Dear Clara,

In a charge-trap cell whose stored electrons are spread evenly over position and over an interval of trap depth, and leave by thermal emission alone, the threshold voltage falls linearly in the logarithm of the bake time while the emission front is well inside that interval, and the slope measures the density of occupied traps. The seven problems below build this law from electrostatics and first-order kinetics and end with a model of your SONOS stack.

CONVENTIONS AND PREMISES

The coordinate x runs through the nitride from the tunnel oxide (x = 0) to the blocking oxide (x = t_N). The blocking oxide has thickness t_B. The permittivities ε_N and ε_ox are absolute, q > 0 is the elementary charge, k is Boltzmann's constant and ln is the natural logarithm. The trap depth E > 0 is measured downward from the conduction-band edge of the nitride.

At t = 0 the occupied traps have density g per unit volume and per unit energy. This g is the same at every x and for every E between E_a and E_b, and it is zero outside that interval. The temperature T is constant from t = 0 on. A released electron leaves the nitride at once and is not retrapped. The attempt frequency ν depends on neither depth, temperature nor field. No other charge in the stack changes.

The threshold voltage V_T is the gate voltage at which the silicon surface potential reaches a fixed value, at fixed body bias.

PROBLEM 1. The weight of a sheet of charge

A sheet of charge σ per unit area is added at position x in the nitride. By how much does V_T change?

Solution. At threshold the surface potential of the silicon is fixed, and so is the silicon charge per area that belongs to it. By Gauss's law the displacement D between the silicon and the sheet, counted positive toward the gate, is therefore the same with and without the sheet. Between the sheet and the gate, D is larger by σ.

The potential of the gate relative to the silicon surface contains −∫ D/ε dx. The extra displacement σ crosses the nitride over the length t_N − x and then the whole blocking oxide. Hence

δV_T = −σ [ t_B/ε_ox + (t_N − x)/ε_N ].

The tunnel oxide and the silicon drop out, because nothing changes on their side of the sheet. Removing an electron adds the charge +q, so emission lowers V_T.

PROBLEM 2. Uniform loss through the nitride

Each unit volume of the nitride has lost n electrons, with n independent of x. Find the threshold loss ΔV = V_T(0) − V_T(t).

Solution. The layer between x and x + dx has gained the charge qn dx per area. Summing the result of Problem 1 over all layers gives

ΔV = qn ∫₀^{t_N} [ t_B/ε_ox + (t_N − x)/ε_N ] dx
   = q n t_N [ t_B/ε_ox + t_N/(2ε_N) ].

The factor 1/2 arises because the mean distance of the lost electrons from the blocking oxide is t_N/2. I abbreviate the bracket as

A = t_B/ε_ox + t_N/(2ε_N),

so that ΔV = q n t_N A.

A second route confirms it. The change of displacement at x is qnx inside the nitride and qn t_N in the blocking oxide. Integrating D/ε gives qn t_N²/(2ε_N) + qn t_N t_B/ε_ox, which is the same expression.

PROBLEM 3. The emission front

A trap of depth E emits at the rate ν exp(−E/kT). Find its occupancy f(E, t) and show that the occupancy profile moves along the energy axis without changing shape.

Solution. Without retrapping, df/dt = −ν exp(−E/kT) f with f = 1 at t = 0. The solution is

f = exp[ −νt exp(−E/kT) ].

For νt > 1, define the front depth

E_t = kT ln(νt).

Then νt = exp(E_t/kT), and the occupancy becomes

f = exp{ −exp[ −(E − E_t)/kT ] }.

Time enters through E_t alone, so the profile is displaced rigidly as E_t grows. When t is multiplied by 10, the front moves deeper by kT ln 10.

At E = E_t the occupancy is 1/e. Occupancy 1/10 lies at E = E_t − kT ln(ln 10), and occupancy 9/10 at E = E_t − kT ln[ln(10/9)]. The distance between these two depths is

kT ln[ ln 10 / ln(10/9) ] = 3.08 kT.

The front thus has a fixed width proportional to kT. Traps much shallower than E_t on the scale of kT are empty, and traps much deeper are full.

PROBLEM 4. Counting the emitted electrons

Find the number n(t) of electrons emitted per unit volume. Where must a sharp step between empty and full traps stand to give the same number?

Solution. The count is

n = g ∫ (1 − f) dE, taken from E_a to E_b.

Substitute y = νt exp(−E/kT), so that f = exp(−y) and dE = −kT dy/y. The limits become y_a = νt exp(−E_a/kT) and y_b = νt exp(−E_b/kT), with y_a > y_b, and

n = g kT ∫ (1 − e^{−y})/y dy, taken from y_b to y_a.

Euler's constant γ has the integral form

γ = ∫₀¹ (1 − e^{−y})/y dy − ∫₁^∞ e^{−y}/y dy.

Splitting the integral for n at y = 1 and inserting γ gives

n/(g kT) = ln y_a + γ + R_a − R_b,

R_a = ∫_{y_a}^∞ e^{−y}/y dy,  R_b = ∫₀^{y_b} (1 − e^{−y})/y dy.

Both remainders are positive. They obey R_a < e^{−y_a}/y_a and R_b < y_b, the second because 1 − e^{−y} < y. When the front has passed well beyond E_a and is still well short of E_b, y_a is large, y_b is small and both remainders vanish. Since ln y_a = (E_t − E_a)/kT, what is left is

n = g [ E_t + γkT − E_a ].

The equivalent sharp step therefore stands at E_t + γkT, with γ = 0.577. A step placed at E_t itself would miss gγkT electrons per unit volume. That number does not depend on time, so the misplacement shifts the loss curve but leaves its slope unchanged.

PROBLEM 5. The logarithmic law

Find the threshold loss per decade of time, and the time span over which the law holds.

Solution. Combining Problems 2 and 4,

ΔV(t) = q g t_N A [ kT ln(νt) + γkT − E_a ].

Multiplying t by 10 adds kT ln 10 to the bracket. The loss per decade is

S = ln(10) q g kT t_N [ t_B/ε_ox + t_N/(2ε_N) ].

If g is quoted per eV, kT must be inserted in eV. The frequency ν and the edge E_a have cancelled, so neither is needed to obtain g from a measured slope:

g = S / [ ln(10) q kT t_N A ].

The span follows from the derivative of the integral in Problem 4. Both limits are proportional to t, so

dn/d(ln t) = g kT [ (1 − e^{−y_a}) − (1 − e^{−y_b}) ] = g kT ( e^{−y_b} − e^{−y_a} ).

The bracket tends to 1 when y_a is large and y_b is small. Its two ends are marked by y_a = 1 and y_b = 1, which are the times

t_a = exp(E_a/kT)/ν,  t_b = exp(E_b/kT)/ν.

The straight line belongs to t_a ≪ t ≪ t_b. Between the two marks lie (E_b − E_a)/(kT ln 10) decades. Multiplied by S, this number gives q g (E_b − E_a) t_N A, which is the threshold shift V₀ of all the electrons stored at t = 0. The slope and the total charge are thus consistent.

For two cells prepared with the same g, the slopes at temperatures T₁ and T₂ stand in the ratio T₁/T₂. This proportionality is a test of the model that you can make without knowing ν.

PROBLEM 6. The activation energy of a retention time

Define the retention time t* by a fixed loss ΔV*. How does t* depend on temperature when g, E_a and E_b are the same at each temperature?

Solution. Set ΔV = ΔV* in the law of Problem 5 and solve for the position of the equivalent step:

kT [ ln(νt*) + γ ] = E*,  E* = E_a + ΔV*/(q g t_N A).

Therefore

t* = (1/ν) exp( E*/kT − γ ).

A plot of ln t* against 1/kT is a straight line of slope E*. This activation energy is the depth the equivalent step has reached when the criterion is met, so it grows with the loss you choose to tolerate. For the loss of half the stored shift, ΔV* = V₀/2 and

E* = (E_a + E_b)/2.

The result holds while t* lies inside the span t_a ≪ t* ≪ t_b at each temperature used.

PROBLEM 7. The SONOS cell at 150 °C

Apply the law to a model SONOS cell with 6 nm of nitride, baked at 150 °C. Find the loss per decade, the loss at four readout times, and the time at which half the stored shift is gone.

Solution. The nitride thickness and the bake temperature are given. The other parameters are assumed:

• blocking oxide thickness t_B = 8 nm
• relative permittivities 4 for the oxide and 7 for the nitride
• occupied-trap density g = 5 × 10¹⁸ cm⁻³ eV⁻¹
• trap depths from E_a = 0.8 eV to E_b = 1.8 eV
• attempt frequency ν = 10¹² s⁻¹

The numbers that follow belong to this model.

The zero of the Celsius scale lies at 273.15 K. The absolute temperature is 423.15 K, so kT = 36.5 meV. The front advances by kT ln 10 = 84.0 meV per decade. In each decade the nitride loses 2.52 × 10¹¹ electrons per cm², a charge of 4.04 × 10⁻⁴ C/m². The electrostatic factor is 1/A = 0.00365 F/m². Dividing the charge by this capacitance per area gives

S = 0.111 V per decade.

The stored electrons hold a shift V₀ = 1.32 V at t = 0. The marks of the logarithmic span are t_a = 0.0034 s and t_b = 2.7 × 10⁹ s, and all four readout times lie between them:

t = 10³ s: E_t = 1.26 eV, loss 0.633 V, remaining shift 0.685 V
t = 10⁴ s: E_t = 1.34 eV, loss 0.744 V, remaining shift 0.574 V
t = 10⁵ s: E_t = 1.43 eV, loss 0.855 V, remaining shift 0.464 V
t = 10⁶ s: E_t = 1.51 eV, loss 0.966 V, remaining shift 0.353 V

The loss from the first reading to the last is 3S = 0.332 V.

The remainders of Problem 4 bound the error of these entries relative to the full integral. Over the four readings, R_b is at most y_b at the last time, and R_a is less than e^{−y_a} at the first time, because y_a > 1 there. Together they change ΔV by less than 0.018 mV.

The full loss curve leaves the straight line of the logarithmic law near t_a and again near t_b. Both are drawn against the bake time at 150 °C, with the stack and trap parameters of the model cell held fixed, and the full curve uses the integral of Problem 4. Beyond t_b it levels off at V₀, while the logarithmic law continues to rise.

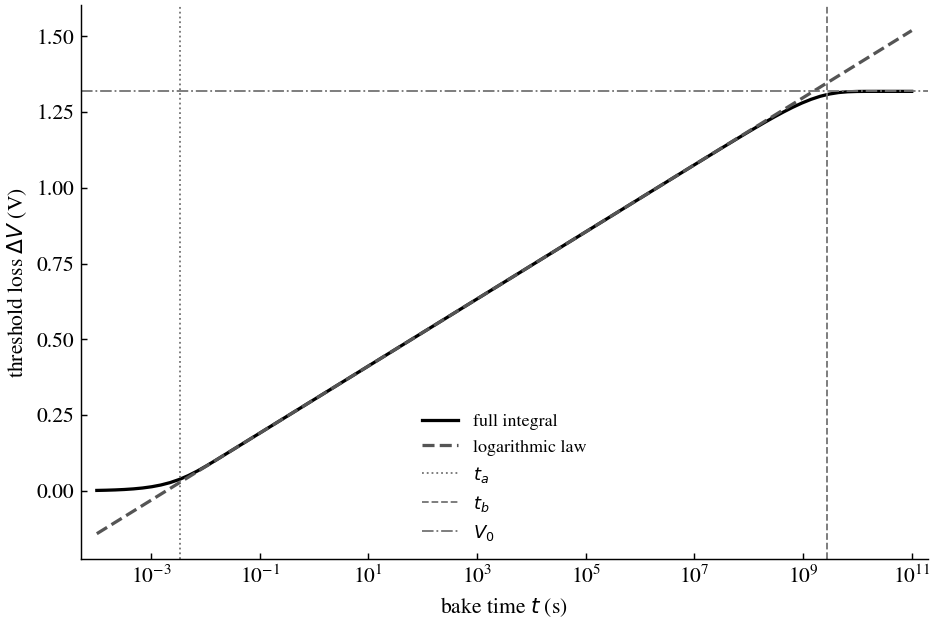

For the half-loss time, E* = 1.30 eV. Problem 6 gives t* = 1710 s at 150 °C. For a second bake at 125 °C, with the same stored distribution, it gives t* = 1.60 × 10⁴ s. The cooler bake lengthens the half-loss time by a factor of 9.38, while it reduces the loss per decade to 0.104 V.

If your cell obeys the model, the slope, the total stored shift and the half-loss times at two temperatures give g, E_a, E_b and ν. With the stack known, the slope at one temperature gives g. The total stored shift V₀ then gives the width E_b − E_a. The half-loss times at two temperatures give E*, the middle of the occupied interval, and with it both edges. The absolute value of either half-loss time finally gives ν = exp(E*/kT − γ)/t*.

Henrik